# Where interface-trap growth ends in a closed 2 nm oxide

## Problem

A model transistor has a SiO₂ layer of thickness $L$ = 2 nm between silicon at $x=0$ and a nitride at $x=L$. The nitride is taken to reflect all hydrogen. Constant stress breaks Si–H bonds at the silicon interface. Each broken bond leaves one interface trap and releases one hydrogen atom into the oxide. Before stress there are no traps and there is no free hydrogen.

The thickness is given. All other parameters are assumed values of the model:

| Quantity | Symbol | Value |
|---|---|---|
| Initial Si–H bonds per area | $N_0$ | 5 × 10¹² $\mathrm{cm^{-2}}$ |
| Bond-breaking rate | $k_f$ | 0.5 $\mathrm{s^{-1}}$ |
| Repassivation coefficient | $k_r$ | 10⁻¹⁵ $\mathrm{cm^3\,s^{-1}}$ |
| Diffusion coefficient of atomic H | $D$ | 10⁻¹⁴ $\mathrm{cm^2\,s^{-1}}$ |
| Dimerisation constant, $[\mathrm{H_2}]=K_2[\mathrm H]^2$ | $K_2$ | 5 × 10⁻¹⁵ $\mathrm{cm^3}$ |

Find:

1. the final trap density if hydrogen stays atomic;
2. the time constant of the last approach to that density;
3. the final trap density if the released hydrogen is stored as H₂;
4. the change in both densities when bond depletion, and in the second case the remaining atomic H, are included.

## Solution

### 1. Final density with atomic hydrogen

Let $N(t)$ be the trap density per area and $H(x,t)$ the concentration of atomic hydrogen per volume. For $N\ll N_0$ the supply of unbroken bonds is set to $N_0$, so

$$\frac{dN}{dt}=k_fN_0-k_rN\,H(0,t),\qquad \frac{\partial H}{\partial t}=D\frac{\partial^2H}{\partial x^2}.$$

Hydrogen enters at the silicon side and cannot leave at the nitride:

$$-D\left.\frac{\partial H}{\partial x}\right|_{0}=\frac{dN}{dt},\qquad \left.\frac{\partial H}{\partial x}\right|_{L}=0,\qquad N=\int_0^L H\,dx .$$

In the final state $\partial H/\partial t=0$, so $H$ is linear in $x$. Its slope vanishes at $x=L$ and therefore everywhere. The hydrogen is uniform, with $H=N/L$. Setting $dN/dt=0$ gives

$$N\,\frac{N}{L}=\frac{k_fN_0}{k_r}\equiv G,\qquad \boxed{N_{\mathrm H}=\sqrt{GL}=\sqrt{\frac{k_fN_0L}{k_r}}}$$

The data give $G$ = 2.50 × 10²⁷ $\mathrm{cm^{-5}}$, and the thickness is $L$ = 2.00 × 10⁻⁷ cm. Their product has the unit $\mathrm{cm^{-4}}$, and its square root is

$N_{\mathrm H}$ = 2.24 × 10¹⁰ $\mathrm{cm^{-2}}$.

The diffusion coefficient has dropped out: it affects the time of saturation, not the level.

### 2. Time constant of the approach

Measure each quantity in its natural unit:

$$\nu=\frac{N}{N_{\mathrm H}},\quad \eta=\frac{HL}{N_{\mathrm H}},\quad \xi=\frac{x}{L},\quad s=\frac{Dt}{L^2}.$$

With $k_fN_0=k_rN_{\mathrm H}^2/L$ the equations become

$$\frac{d\nu}{ds}=\beta\,[1-\nu\,\eta(0,s)],\qquad \frac{\partial\eta}{\partial s}=\frac{\partial^2\eta}{\partial\xi^2},\qquad \beta=\frac{k_rN_{\mathrm H}L}{D}.$$

The number $\beta$ compares the speed of repassivation with that of diffusion across the layer. Here $\beta$ = 447.

Close to saturation write $\nu=1+n$ and $\eta=1+h$ with small $n$ and $h$. To first order,

$$\frac{dn}{ds}=-\beta\,[n+h(0,s)],\qquad n=\int_0^1h\,d\xi .$$

A mode with zero slope at the nitride is $h=A\cos[z(1-\xi)]\,e^{-z^2s}$. Its integral is $n=A\,(\sin z/z)\,e^{-z^2s}$. Substitution gives

$$z\sin z=\beta\left(\cos z+\frac{\sin z}{z}\right).$$

All decay rates are real and positive. To see this, take two states $(n,h)$ and $(m,g)$ with the inner product $nm+\int_0^1hg\,d\xi$. Integration by parts turns the time derivative of $(n,h)$, multiplied by $(m,g)$, into

$$-\int_0^1h'g'\,d\xi-\beta\,[n+h(0)]\,[m+g(0)] .$$

This form is symmetric. For equal states it is never positive, and it vanishes only if $h$ is uniform and $n=-h$. Conservation requires $n=h$ for uniform $h$, so both are then zero.

The slowest mode thus belongs to the smallest positive $z$. Between 0 and $\pi$ there is one root: the derivative of $z\sin z$ is $z(\cos z+\sin z/z)$, so the left side rises as long as the bracket is positive, while the bracket itself falls. Once the bracket is negative, the two sides have opposite signs.

For the present $\beta$ the root is $z_1$ = 2.026. In the limit $\beta\to\infty$ the bracket must vanish, which gives $\tan z=-z$ and $z$ = 2.029. The time constant is

$$\boxed{\tau=\frac{L^2}{z_1^2D}}$$

With $L^2/D$ = 4 s this yields $\tau$ = 0.975 s. During a time $L^2/D$ the slowest mode shrinks to 1.7 % of its amplitude. In this sense growth stops after about $L^2/D$ when the interface reaction is fast, $\beta\gg1$.

### 3. Final density with molecular hydrogen

Now let $[\mathrm{H_2}]=K_2H^2$ hold at each point, and let the nitride reflect both species. With $D_2$ the diffusion coefficient of H₂, the flux of hydrogen atoms is

$$-(D+4D_2K_2H)\,\frac{\partial H}{\partial x}.$$

It vanishes in the final state, so both species are uniform. The interface balance still reads $NH=G$. If nearly all released atoms are stored in molecules, two per molecule, then

$$N=2L[\mathrm{H_2}]=2LK_2\left(\frac{G}{N}\right)^2,\qquad \boxed{N_{\mathrm{H_2}}=\left[2K_2L\left(\frac{k_fN_0}{k_r}\right)^2\right]^{1/3}}$$

The unit inside the bracket is $\mathrm{cm^3\cdot cm\cdot cm^{-10}=cm^{-6}}$, and its cube root is $\mathrm{cm^{-2}}$. The value is

$N_{\mathrm{H_2}}$ = 2.32 × 10¹¹ $\mathrm{cm^{-2}}$.

The atomic concentration is then $H=G/N_{\mathrm{H_2}}$ = 1.08 × 10¹⁶ $\mathrm{cm^{-3}}$. Atomic hydrogen amounts to $HL/N_{\mathrm{H_2}}$ = 0.93 % of the released atoms, which supports the storage premise.

Dimerisation raises the final trap density by a factor of 10.4. Molecules hold released hydrogen without repassivating traps in this model, so more bonds must break before the atomic concentration balances the breaking rate.

### 4. Bond depletion and remaining atomic hydrogen

Replace $N_0$ by $N_0-N$ in the breaking rate. For atomic hydrogen the final balance is

$$N^2+\kappa N-\kappa N_0=0,\qquad \kappa=\frac{k_fL}{k_r},\qquad N=-\frac{\kappa}{2}+\sqrt{\frac{\kappa^2}{4}+\kappa N_0}.$$

With $\kappa$ = 1.00 × 10⁸ $\mathrm{cm^{-2}}$ the density is 2.231 × 10¹⁰ $\mathrm{cm^{-2}}$, lower than $N_{\mathrm H}$ by 0.22 %.

For the molecular case keep both species:

$$N=L\,(H+2K_2H^2),\qquad H=\frac{k_f(N_0-N)}{k_rN}.$$

The numerical root is 2.26 × 10¹¹ $\mathrm{cm^{-2}}$, lower than $N_{\mathrm{H_2}}$ by 2.7 %.

The final density with both species and bond depletion stays near $N_{\mathrm H}$ at small $K_2$ and bends upward towards $N_{\mathrm{H_2}}$ as $K_2$ grows. It is plotted against $K_2$ together with the two boxed formulas, for $L$ = 2 nm and the assumed values of $N_0$, $k_f$ and $k_r$. The boxed formulas cross at $K_2$ = 4.5 × 10⁻¹⁸ $\mathrm{cm^3}$, where the full density lies above both, and the assumed $K_2$ lies well on the molecular side.

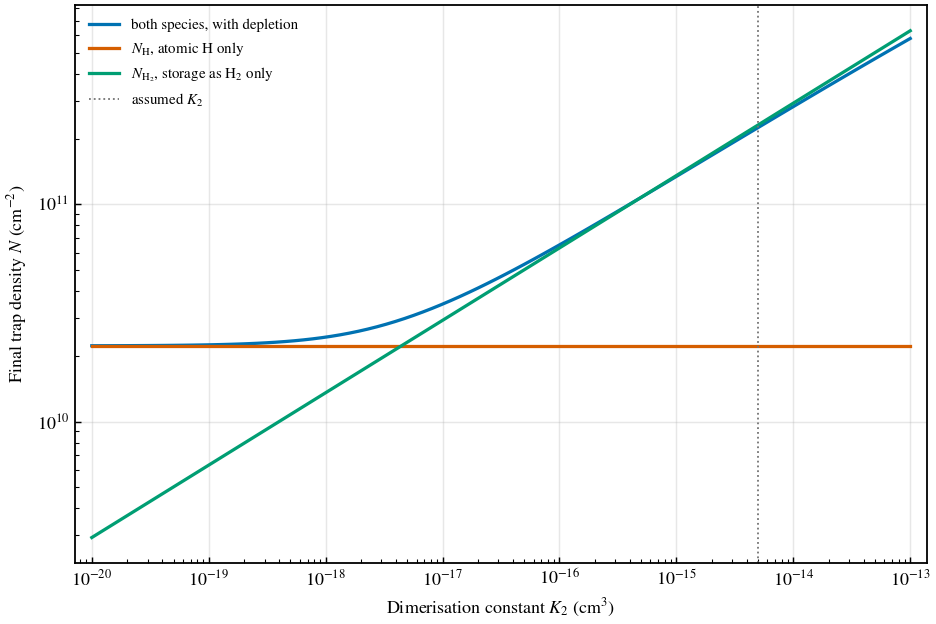

## Answers

| Quantity | Boxed formula | With the corrections of part 4 |
|---|---|---|
| Final density, atomic H | 2.24 × 10¹⁰ $\mathrm{cm^{-2}}$ | 2.23 × 10¹⁰ $\mathrm{cm^{-2}}$ |
| Final density, H₂ | 2.32 × 10¹¹ $\mathrm{cm^{-2}}$ | 2.26 × 10¹¹ $\mathrm{cm^{-2}}$ |
| Time constant, atomic H | 0.975 s | not calculated |

At fixed rate coefficients, doubling $L$ multiplies the boxed densities by $\sqrt2$ for atomic H and by $2^{1/3}$ for H₂. In the limit $\beta\to\infty$ it multiplies the time constant for atomic H by 4.